# Scaling and virial ratios of the one-subband Schrödinger–Poisson problem

## Statement

Electrons of sheet density $N_s$ fill one subband in the half-space $z>0$ behind a hard wall at $z=0$. There is no depletion charge, and the electric field vanishes deep in the semiconductor. Let $T$ be the kinetic energy per electron of the motion normal to the wall, $E$ the subband eigenvalue measured from the band edge at the interface, and $w$ the Hartree energy per electron. Then

$$\text{depth}\propto N_s^{-1/3},\qquad E,\,T,\,w\propto N_s^{2/3},$$

$$\langle V\rangle=4T,\qquad E=5T,\qquad w=3T .$$

**Premises and conventions.**

- The normal mass $m$ and the permittivity $\varepsilon$ are constants. The envelope $\psi(z)$ is real and normalised, with $\psi(0)=0$ and $\rho=\psi^2$. It is the ground state of its own potential.
- Exchange, correlation and image potentials are left out.
- $V(z)$ is the potential energy of an electron, with $V(0)=0$, and $e>0$ is the elementary charge.
- $w$ contains $T$ and the field energy in the semiconductor. It leaves out the in-plane kinetic energy and the field energy in the gate insulator, neither of which depends on the shape of $\psi$ at fixed $N_s$.

The equations are

$$-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi,\qquad V'(z)=\frac{e^2N_s}{\varepsilon}\int_z^\infty\rho(z')\,dz' .$$

Integration from the wall gives

$$V(z)=\frac{e^2N_s}{\varepsilon}\int_0^\infty \min(z,z')\,\rho(z')\,dz' .$$

The field energy per electron is $\tfrac12\langle V\rangle$, because each pair of electrons is counted twice in $\langle V\rangle$. Hence

$$E=T+\langle V\rangle,\qquad w=T+\tfrac12\langle V\rangle .$$

**Setting.** An undoped Si(111) channel holds 5 × 10¹¹ cm⁻². The relative permittivity is 11.7 (compiled value at 300 K, Ioffe Institute). All occupied valleys are given one envelope and one assumed normal mass of 0.26 electron masses. The energies below belong to this model.

## An attempt that is wrong

**This derivation is wrong, and so is its answer.**

1. For an eigenstate behind a hard wall the virial theorem reads $2T=\langle zV'\rangle$.
2. The potential comes from a sheet of charge and scales as the first power of length, as in a triangular well. Therefore $\langle zV'\rangle=\langle V\rangle$.
3. It follows that $\langle V\rangle=2T$.
4. The eigenvalue is $E=T+\langle V\rangle=3T$, and the Hartree energy per electron is $w=T+\tfrac12\langle V\rangle=2T$.

## The symptom

The eigenvalue must equal the derivative of the Hartree energy per area, $N_sw$, with respect to $N_s$. To see this, write

$$N_sw=N_sT+\frac{e^2N_s^2}{2\varepsilon}J,\qquad J=\iint\min(z,z')\,\rho(z)\rho(z')\,dz\,dz' .$$

At fixed $N_s$ the self-consistent $\psi$ makes $w$ stationary among normalised envelopes, so the change of $\psi$ with density adds nothing to first order. The explicit dependence on $N_s$ leaves

$$\frac{d(N_sw)}{dN_s}=T+\frac{e^2N_s}{\varepsilon}J=T+\langle V\rangle=E .$$

With $T\propto N_s^{2/3}$, the attempt's $w=2T$ gives

$$\frac{d(2N_sT)}{dN_s}=2\cdot\frac53\,T=\frac{10}{3}\,T ,$$

whereas the attempt claims $E=3T$. Its two answers contradict each other.

## The faulty line

Line 2 is at fault. The virial theorem of line 1 differentiates $V$ with respect to $z$ while the charge stays in place. The scaling invoked in line 2 stretches the charge together with $z$.

With the charge in place, $V$ is not linear. Splitting the integral for $V$ at $z'=z$ gives

$$V(z)=zV'(z)+\frac{e^2N_s}{\varepsilon}\int_0^z z'\rho(z')\,dz' .$$

The last term is missing from line 2. In a fixed linear potential $V=eF_0z$, with $F_0$ independent of $\rho$, that term is absent, and $\langle V\rangle=2T$ and $E=3T$ are correct.

## The mended derivation

### Scaling with density

Choose the length $\ell$ by

$$\ell^3=\frac{\varepsilon\hbar^2}{me^2N_s}$$

and set $z=\ell x$, $\psi=\ell^{-1/2}\varphi(x)$, $V=\dfrac{\hbar^2}{m\ell^2}u(x)$ and $E=\dfrac{\hbar^2}{m\ell^2}\eta$. The equations become

$$-\tfrac12\varphi''+u\varphi=\eta\varphi,\qquad u(x)=\int_0^\infty\min(x,x')\,\varphi(x')^2\,dx' .$$

No parameter remains, so $\varphi$ and $\eta$ are the same for every $N_s$, $m$ and $\varepsilon$. Depths scale as $\ell\propto N_s^{-1/3}$ and energies as $\ell^{-2}\propto N_s^{2/3}$.

### The virial theorem at fixed potential

Hold $V$ at its self-consistent form and dilate the envelope to $\psi_\lambda(z)=\sqrt\lambda\,\psi(\lambda z)$. This keeps the norm and the zero at the wall. The energy in the held potential is

$$\lambda^2T+\int_0^\infty V(z/\lambda)\,\rho(z)\,dz .$$

An eigenstate makes it stationary at $\lambda=1$, which gives $2T=\langle zV'\rangle$.

### The average for the self-consistent potential

Insert $V'$ from Poisson's equation:

$$\langle zV'\rangle=\frac{e^2N_s}{\varepsilon}\iint_{z'>z}z\,\rho(z)\rho(z')\,dz\,dz' .$$

In the region $z'>z$ the factor $z$ equals $\min(z,z')$. The integrand $\min(z,z')\rho(z)\rho(z')$ is symmetric, so this region contributes half of $J$. Therefore

$$\langle zV'\rangle=\tfrac12\langle V\rangle,\qquad \langle V\rangle=4T,$$

and

$$E=T+4T=5T,\qquad w=T+2T=3T .$$

The symptom is gone: $d(3N_sT)/dN_s=3\cdot\tfrac53T=5T=E$.

| Ratio | Fixed linear potential | Self-consistent potential |
|---|---|---|
| $\langle V\rangle/T$ | 2 | 4 |
| $E/T$ | 3 | 5 |
| energy per electron$/T$ | 3 | 3 |

The attempt's eigenvalue $3T$ is thus the Hartree energy per electron of the self-consistent problem.

## Size of the error in the setting

The relative error needs no value of $T$: the attempt returns $3T$ in place of $5T$ and loses 2/5 of the eigenvalue. The error in energy units needs $T$, which a trial envelope bounds from both sides.

### Upper bound on $T$

Take $\psi_t=\sqrt{b^3/2}\;z\,e^{-bz/2}$ with density $\rho_t$. Its kinetic energy and mean potential energy in its own potential $V_t$ are

$$T_t=\frac{\hbar^2b^2}{8m},\qquad \langle V_t\rangle_t=\frac{33}{16}\,\frac{e^2N_s}{\varepsilon b} .$$

Minimising $w_t=T_t+\tfrac12\langle V_t\rangle_t$ over $b$ gives

$$b^3=\frac{33\,me^2N_s}{8\,\varepsilon\hbar^2},\qquad w_t=3T_t .$$

The trial family is closed under dilation, so its minimum obeys the same ratios.

The plot below shows $V_t$ and $zV_t'$ for this trial density at the minimising $b$, with $N_s=$ 5 × 10¹¹ cm⁻², a relative permittivity of 11.7 and a normal mass of 0.26 electron masses. The curves start together at the wall, but deeper in $V_t$ levels off while $zV_t'$ passes through a maximum and falls towards zero. The gap between them is the term missing from line 2 of the attempt.

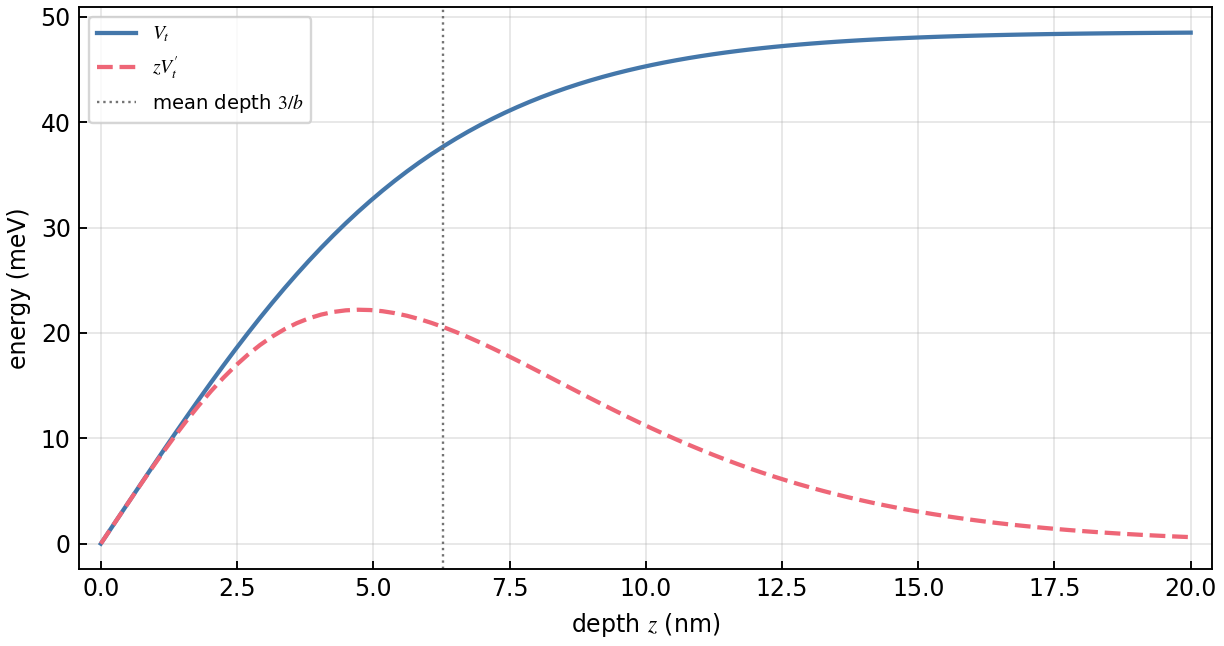

For two densities write $(\rho,K\rho_1)=\dfrac{e^2N_s}{\varepsilon}\displaystyle\iint\min(z,z')\rho(z)\rho_1(z')\,dz\,dz'$. For any normalised $\psi$ and any normalised reference density $\rho_1$,

$$w[\psi]=\big\{T[\psi]+(\rho,K\rho_1)\big\}-\tfrac12(\rho_1,K\rho_1)+\tfrac12(\rho-\rho_1,K(\rho-\rho_1)) .$$

The last term is not negative, because

$$\iint\min(z,z')\,\delta(z)\delta(z')\,dz\,dz'=\int_0^\infty\Big[\int_z^\infty\delta(z')\,dz'\Big]^2dz,\qquad \delta=\rho-\rho_1 .$$

The braces are at least the lowest eigenvalue $E_1$ in the potential made by $\rho_1$. Hence

$$w[\psi]\ge E_1-\tfrac12(\rho_1,K\rho_1) .$$

With the self-consistent density as $\rho_1$, the right side is the self-consistent $w$. So $w\le w_t$, and $T\le T_t$.

### Lower bound on $T$

Now use $\rho_1=\rho_t$ and let $\psi$ be the self-consistent envelope. With $x=bz$, the eigenvalue in the trial potential is $E_1=(\hbar^2b^2/2m)\,\lambda_1$, where $\lambda_1$ is the lowest eigenvalue of

$$-\frac{d^2}{dx^2}+\frac{16}{33}\Big[3-e^{-x}\Big(3+2x+\frac{x^2}{2}\Big)\Big]$$

with a zero at $x=0$. In the same unit, $\tfrac12\langle V_t\rangle_t$ is $\tfrac12$. Since $\hbar^2b^2/2m=4T_t$ and $w=3T$,

$$T\ge\frac43\Big(\lambda_1-\frac12\Big)T_t .$$

Diagonalisation in the functions $x^{k+1}e^{-x/2}$, $k=0,1,2,\dots$, gives $\lambda_1=$ 1.2369 with six functions and 1.2369 with eight. The lower bound below uses the latter value and holds to this numerical convergence.

### Result

The trial envelope has $1/b=$ 2.09 nm and a mean depth $3/b=$ 6.28 nm. The bounds for the self-consistent state are:

| Quantity | Lower bound (meV) | Upper bound (meV) |
|---|---|---|
| normal kinetic energy $T$ | 8.21 | 8.35 |
| correct eigenvalue $5T$ | 41.0 | 41.8 |
| attempt's eigenvalue $3T$ | 24.6 | 25.1 |
| error $5T-3T=2T$ | 16.4 | 16.7 |

In the model channel the slip therefore places the subband too low by between 16.4 and 16.7 meV. At other densities this error scales as $N_s^{2/3}$, while the lost fraction stays at 2/5.